# One-step X2C: the coupling matrix X from eigenvectors

The exact two-component (X2C) transformation separates the electronic solutions of the matrix Dirac equation from its negative-energy solutions. It is built from a matrix $X$ that maps the large-component coefficients of each electronic solution onto its small-component coefficients. One diagonalisation determines $X$, and $X$ in turn fixes the negative branch and the two-component Hamiltonian.

## Premises and conventions

We use Hartree atomic units, in which $c=1/\alpha$ and energies are in $E_\mathrm{h}$. Energies are measured from the electron rest energy. A dagger denotes the conjugate transpose, $\mathbf 1$ a unit matrix, $\boldsymbol\sigma$ the Pauli matrices and $\mathbf p=-i\nabla$ the momentum.

- **P1.** One electron has a fixed, real, scalar potential energy $v(\mathbf r)\le 0$. There is no vector potential.
- **P2.** The large component is expanded in $n$ linearly independent, square-integrable two-spinors $\chi_\mu$, for which the integrals below are finite. The small component is expanded in the $n$ functions $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu/(2c)$ (restricted kinetic balance).
- **P3.** At least $n$ eigenvalues of the resulting $2n\times2n$ problem lie above $-2c^2$.

The solutions above $-2c^2$ form the *electronic branch* ($+$), and the rest form the *negative branch* ($-$). The results hold for any potential and finite basis that satisfy P1–P3.

## Step 1: the matrix Dirac equation

The Dirac equation for the large component $\psi_L$ and the small component $\psi_S$ is

$$
v\,\psi_L+c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_S=E\psi_L,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_L+(v-2c^2)\,\psi_S=E\psi_S .
$$

Following P2, insert $\psi_L=\sum_\mu a_\mu\chi_\mu$ and $\psi_S=\sum_\mu b_\mu\,\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu/(2c)$, and define

$$
S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad
T_{\mu\nu}=\tfrac12\langle\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu|\boldsymbol\sigma\cdot\mathbf p\,\chi_\nu\rangle,
$$

$$
V_{\mu\nu}=\langle\chi_\mu|v|\chi_\nu\rangle,\qquad
W_{\mu\nu}=\langle\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu|v|\boldsymbol\sigma\cdot\mathbf p\,\chi_\nu\rangle .
$$

Since $\boldsymbol\sigma\cdot\mathbf p$ is Hermitian and squares to $p^2$, $T$ is the kinetic-energy matrix. Projecting the first equation on $\chi_\mu$ gives $Va+Tb=ESa$.

Project the second equation on the small-component functions. Their overlap matrix is $2T/(4c^2)=T/(2c^2)$, so the term $-2c^2$ contributes $-Tb$. The potential contributes $Wb/(4c^2)$ and the coupling term $Ta$. With the abbreviations

$$
B=\frac{T}{2c^2},\qquad D=\frac{W}{4c^2}-T,
$$

the two projections combine into

$$
\underbrace{\begin{pmatrix}V&T\\T&D\end{pmatrix}}_{H}\begin{pmatrix}a\\b\end{pmatrix}
=E\underbrace{\begin{pmatrix}S&0\\0&B\end{pmatrix}}_{M}\begin{pmatrix}a\\b\end{pmatrix}. \tag{1}
$$

$S$ is positive definite by linear independence. So is $T$, because a nonzero square-integrable function cannot have zero gradient everywhere. Thus $H$ is Hermitian and $M$ is positive definite. By the spectral theorem, (1) has $2n$ real eigenvalues and a complete set of $M$-orthonormal eigenvectors. Collect them as columns, sorted by branch:

$$
C=(C_+\;\;C_-)=\begin{pmatrix}C_{L+}&C_{L-}\\C_{S+}&C_{S-}\end{pmatrix},\qquad
C^\dagger MC=\mathbf 1,\qquad
C^\dagger HC=\begin{pmatrix}E_+&0\\0&E_-\end{pmatrix}. \tag{2}
$$

The diagonal matrices $E_\pm$ hold the eigenvalues.

## Step 2: the block $C_{L+}$ is invertible

Suppose that $C_{L+}u=0$ for some vector $u\ne0$, and put $w=C_+u$. By (2), $w^\dagger Mw=u^\dagger u$. Every electronic eigenvalue exceeds $-2c^2$, so

$$
w^\dagger Hw=\sum_k (E_+)_{kk}\,|u_k|^2>-2c^2\,w^\dagger Mw .
$$

By supposition, however, $w$ has the large part $0$ and the small part $b=C_{S+}u$. P1 makes $W$ negative semidefinite, and therefore

$$
w^\dagger Hw=\frac{b^\dagger Wb}{4c^2}-b^\dagger Tb\le-2c^2\,b^\dagger Bb=-2c^2\,w^\dagger Mw .
$$

The two inequalities contradict each other, so the columns of $C_{L+}$ are linearly independent. Having $n$ rows, it has at most $n$ such columns, and by P3 it has at least $n$. Each branch therefore contains $n$ solutions, and $C_{L+}$ is square and invertible.

## Step 3: X from one diagonalisation

We require $b=Xa$ for all $n$ electronic solutions, with one energy-independent matrix $X$. Written for all columns at once, this is $C_{S+}=XC_{L+}$. By Step 2 it has the unique solution

$$
\boxed{X=C_{S+}C_{L+}^{-1}=C_{S+}C_{L+}^\dagger\left(C_{L+}C_{L+}^\dagger\right)^{-1}} \tag{3}
$$

The second form follows from $(C_{L+}C_{L+}^\dagger)^{-1}=(C_{L+}^\dagger)^{-1}C_{L+}^{-1}$. It expresses $X$ as the solution of the linear system $X\,(C_{L+}C_{L+}^\dagger)=C_{S+}C_{L+}^\dagger$, whose coefficient matrix is Hermitian and positive definite.

To find the equation that $X$ obeys, write the two rows of (1) for the electronic branch:

$$
(V+TX)\,C_{L+}=SC_{L+}E_+,\qquad (T+DX)\,C_{L+}=BXC_{L+}E_+ .
$$

The first gives $C_{L+}E_+C_{L+}^{-1}=S^{-1}(V+TX)$. Multiply the second by $C_{L+}^{-1}$ from the right and substitute:

$$
T+DX=BXS^{-1}(V+TX). \tag{4}
$$

This decoupling condition is quadratic in $X$. Equation (3) supplies its electronic solution in one step, without iterating (4).

## Step 4: mixing electronic solutions leaves X unchanged

Replace $C_+$ by $C_+A$, where $A$ is any invertible $n\times n$ matrix. Both blocks acquire the same factor on the right, so

$$
X'=(C_{S+}A)(C_{L+}A)^{-1}=C_{S+}AA^{-1}C_{L+}^{-1}=X. \tag{5}
$$

The second form of (3) is unchanged too, since it equals the first for any invertible large block.

$A$ need not be unitary. Equation (5) covers changes of phase, normalisation and order, rotations within a degenerate level, and combinations of solutions with different energies. In a given basis, $X$ is thus a property of the electronic subspace as a whole.

## Step 5: orthogonality fixes the negative branch

The off-diagonal block of $C^\dagger MC=\mathbf 1$ reads

$$
C_{L+}^\dagger SC_{L-}+C_{S+}^\dagger BC_{S-}=0 .
$$

Inserting $C_{S+}^\dagger=C_{L+}^\dagger X^\dagger$ gives

$$
C_{L+}^\dagger\left(SC_{L-}+X^\dagger BC_{S-}\right)=0 .
$$

Because $C_{L+}^\dagger$ is invertible, the bracket vanishes. Multiplying it by $S^{-1}$ yields

$$
\boxed{C_{L-}=-S^{-1}X^\dagger\frac{T}{2c^2}\,C_{S-}\equiv YC_{S-}} \tag{6}
$$

where $Y=-S^{-1}X^\dagger B$.

The block $C_{S-}$ is invertible as well. If $C_{S-}u=0$, then (6) gives $C_{L-}u=0$, hence $C_-u=0$, and the independence of the eigenvectors forces $u=0$. It follows that $Y=C_{L-}C_{S-}^{-1}$. The negative subspace consists of the vectors with $a=Yb$, so it is determined by $X$, $S$ and $T$.

## Step 6: the two-component Hamiltonian

Equations (3) and (6) factorise the eigenvector matrix:

$$
C=U\begin{pmatrix}C_{L+}&0\\0&C_{S-}\end{pmatrix},\qquad
U=\begin{pmatrix}\mathbf 1&Y\\X&\mathbf 1\end{pmatrix}.
$$

Thus $U$ equals $C$ times an invertible block-diagonal matrix. By (2), both $U^\dagger HU$ and $U^\dagger MU$ are then block diagonal: the branches are decoupled. Their upper-left blocks can be evaluated either by multiplying out or from (2):

$$
\tilde H=V+TX+X^\dagger T+X^\dagger DX=(C_{L+}^\dagger)^{-1}E_+C_{L+}^{-1},
$$

$$
\tilde S=S+X^\dagger BX=\left(C_{L+}C_{L+}^\dagger\right)^{-1}.
$$

Comparison of the right-hand sides gives $\tilde HC_{L+}=\tilde SC_{L+}E_+$, an $n\times n$ problem with the metric $\tilde S$.

To restore the metric $S$, take positive-definite square roots and define

$$
Q=S^{-1/2}\tilde SS^{-1/2},\qquad R=S^{-1/2}Q^{-1/2}S^{1/2}.
$$

Then $R^\dagger\tilde SR=S^{1/2}Q^{-1/2}QQ^{-1/2}S^{1/2}=S$. Put $C_{L+}=RC_{2c}$ in the $n\times n$ problem and multiply by $R^\dagger$ from the left:

$$
h\,C_{2c}=SC_{2c}E_+,\qquad h=R^\dagger\tilde HR. \tag{7}
$$

The X2C Hamiltonian $h$ therefore has the same eigenvalues as the electronic branch of (1).

The original coefficients are recovered as $C_{L+}=RC_{2c}$ and $C_{S+}=XRC_{2c}$. An operator with blocks $O_{LL}$, $O_{LS}$, $O_{SL}$ and $O_{SS}$ in the basis of P2 consequently keeps its electronic matrix elements under the *picture change*

$$
O_{2c}=R^\dagger\left(O_{LL}+O_{LS}X+X^\dagger O_{SL}+X^\dagger O_{SS}X\right)R .
$$

## Numerical illustration: I$^{52+}$ with two s functions

Model the one-electron ion by a fixed point nucleus, $v=-Z/r$, with $Z=53$ and $c=137.036$. Take two normalised Gaussians $g_i=(2\zeta_i/\pi)^{3/4}e^{-\zeta_ir^2}$ with the assumed exponents $\zeta_1=600$ and $\zeta_2=4000$, in units of $a_0^{-2}$. Each is multiplied by a constant spinor.

On these functions $\boldsymbol\sigma\cdot\mathbf p$ produces $-i\,g_i'(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}$, with $g_i'=-2\zeta_irg_i$. Since $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=\mathbf 1$, all matrices are diagonal in spin. Each spin projection gives the same $4\times4$ problem, with $n=2$.

With $q=\zeta_i+\zeta_j$, the radial Gaussian integrals are

$$
S_{ij}=\left(\frac{2\sqrt{\zeta_i\zeta_j}}{q}\right)^{3/2},\qquad
T_{ij}=\frac{3\zeta_i\zeta_j}{q}\,S_{ij},
$$

$$
V_{ij}=-2Z\sqrt{\frac q\pi}\;S_{ij},\qquad
W_{ij}=-\frac{8Z\zeta_i\zeta_j}{\sqrt{\pi q}}\,S_{ij}.
$$

The diagonal overlaps are 1, and $S_{12}=0.55280$. In $E_\mathrm{h}$, the other matrices are

$$
T=\begin{pmatrix}900.00&865.25\\ 865.25&6000.00\end{pmatrix},\qquad
V=\begin{pmatrix}-2071.67&-2242.21\\ -2242.21&-5349.04\end{pmatrix},
$$

$$
\frac{W}{4c^2}=\begin{pmatrix}-33.10&-62.30\\ -62.30&-569.69\end{pmatrix}.
$$

**Diagonalisation.** The dividing energy is $-2c^2=-37557.7\,E_\mathrm{h}$. Two eigenvalues of (1) lie below it, at -47935.0 and -39681.0 $E_\mathrm{h}$. Two lie above it, at -1401.387 and 1912.621 $E_\mathrm{h}$, so P3 holds. With the columns in order of increasing energy and the first coefficient of each chosen positive,

$$
C_{L+}=\begin{pmatrix}0.79150&0.86301\\ 0.28918&-1.07748\end{pmatrix},\qquad
C_{S+}=\begin{pmatrix}0.80335&0.77530\\ 0.26800&-0.94127\end{pmatrix}.
$$

**Coupling matrix.** Both forms of (3) give

$$
X=\begin{pmatrix}0.98858&0.07225\\ 0.01503&0.88563\end{pmatrix},
$$

which satisfies (4). Mixing the two electronic columns with the non-unitary matrix $A=\begin{pmatrix}1&2\\3&-1\end{pmatrix}$ returns the same $X$ in all printed digits.

The exponent $\zeta$ sets the size of the coupling, as is seen most simply for a single Gaussian ($n=1$), where $X$ is a number, the positive root of (4), plotted here for $Z=53$ and for a free electron. For diffuse functions $X$ stays close to its nonrelativistic value 1, while for tight functions, with $\zeta$ of order $c^2$ and beyond, it falls towards zero. The nuclear attraction raises $X$ only slightly above the free-electron curve.

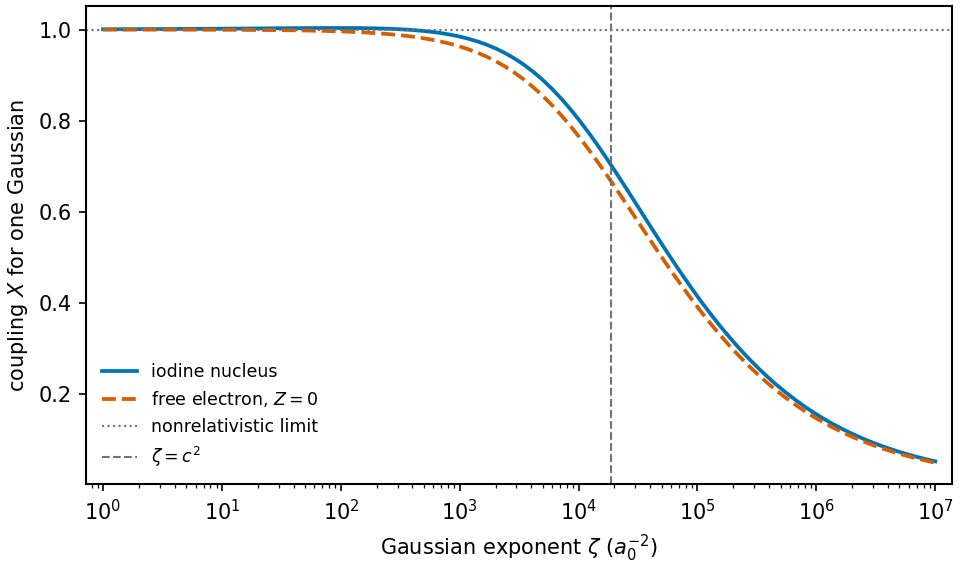

**Negative branch.** Equation (6) predicts

$$
Y=-S^{-1}X^\dagger\frac{T}{2c^2}=\begin{pmatrix}-0.01699&0.07770\\ -0.01274&-0.18610\end{pmatrix}.
$$

The product $C_{L-}C_{S-}^{-1}$, formed directly from the two negative-branch eigenvectors, agrees with it in all printed digits.

**Two-component spectrum.** The $2\times2$ problem (7) has the eigenvalues -1401.387 and 1912.621 $E_\mathrm{h}$, which are the two electronic eigenvalues of the $4\times4$ model.